# Choosing a film for a weaker driver

A ferroelectric film is driven by an alternating field of amplitude $E_0$, and its polarization must always peak at the same value, $P_m$. Two material coefficients decide how it responds. The initial permittivity, $\varepsilon_r=\varepsilon_i/\varepsilon_0$, describes the reversible response. The irreversible coefficient $\alpha_r$ describes how much the permittivity grows with amplitude as small regions switch back and forth.

The maps are calculated from the Rayleigh law, a model for amplitudes well below the field that reverses most of the polarization. The yellow point uses rough typical values for soft lead zirconate titanate (PZT).

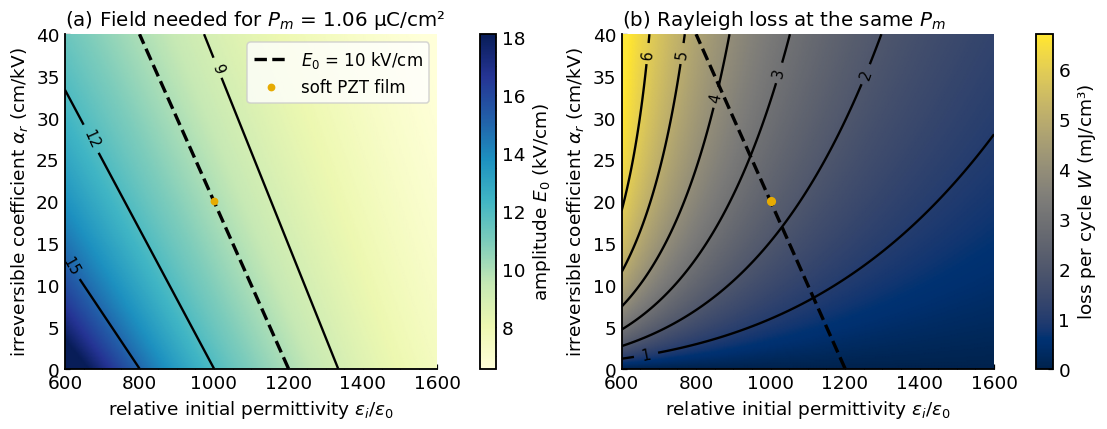

## The task

Cover the titles, the colour bars and the numbers on the curves. Leave the dashed line aside, as it is the same in both panels.

1. One panel's solid curves join films that need equal field; the other's join films with equal loss. Which is which?
2. Put the three solid lines in the left panel in order of field, using only their steepness.
3. Uncover everything. Your new driver reaches only 9 kV/cm, and you may change just one coefficient of the yellow film. Which one should you raise to keep the heating low, and to what value?

## The reasoning

**Naming the panels.** The peak polarization is

$$P_m=\varepsilon_0(\varepsilon_r+\alpha_rE_0)E_0 .$$

Fix both $P_m$ and $E_0$, and the bracket must stay constant. Any gain in $\alpha_r$ is then paid for by a proportional drop in $\varepsilon_r$, which draws a straight line. The left panel shows equal field.

The bottom edge gives a second clue. There $\alpha_r=0$, nothing switches irreversibly, and this model has no loss. A curve of equal, nonzero loss can therefore never touch that edge. Follow the solid curves in each panel downwards and see which family lands on it.

**Ordering the lines.** Along a line of equal field, $\varepsilon_r$ falls by $E_0$ for each unit of $\alpha_r$. So the horizontal run divided by the vertical rise *is* the field, in kV/cm. Test this on the dashed line: between the bottom and top edges it runs from 1200 to 800 while $\alpha_r$ rises by 40, and $400/40=10$. A steeper line means a weaker field. The slope alone would let you number every line in the panel.

**Choosing the film.** From the yellow point in (a), two routes reach the line marked 9: straight up, by raising $\alpha_r$, or straight right, by raising $\varepsilon_r$. Mark both landing points and carry them across to the same coordinates in (b). The driver cannot tell these two films apart by the amplitude they need, but they lie on opposite sides of two of the loss curves.

The reason is in the loss per volume and cycle,

$$W=\tfrac43\,\varepsilon_0\,\alpha_r E_0^3 .$$

Lowering the field from 10 to 9 kV/cm multiplies $E_0^3$ by $0.9^3=0.729$. At the right-hand landing point, $\alpha_r$ is unchanged, so the loss is 27 % lower. At the upper one, $\alpha_r$ has grown as well. Any film driven at 9 kV/cm loses more than the original did at 10 kV/cm if its $\alpha_r$ exceeds $20/0.729\approx27.4$ cm/kV. Your upper landing point lies well above that, so this film runs hotter than the original despite its weaker field.

Raise the **initial permittivity**. The value to order is the horizontal coordinate of your right-hand landing point. To check your reading, add $9\times20=180$: the sum should match the place where the same line meets the bottom axis.

The map leaves out the heat from a small lag in the reversible response. If that response has a loss tangent of 0.01 in both films, it adds about 0.2 to 0.3 mJ/cm³ to each, far less than the gap between them. The choice stands.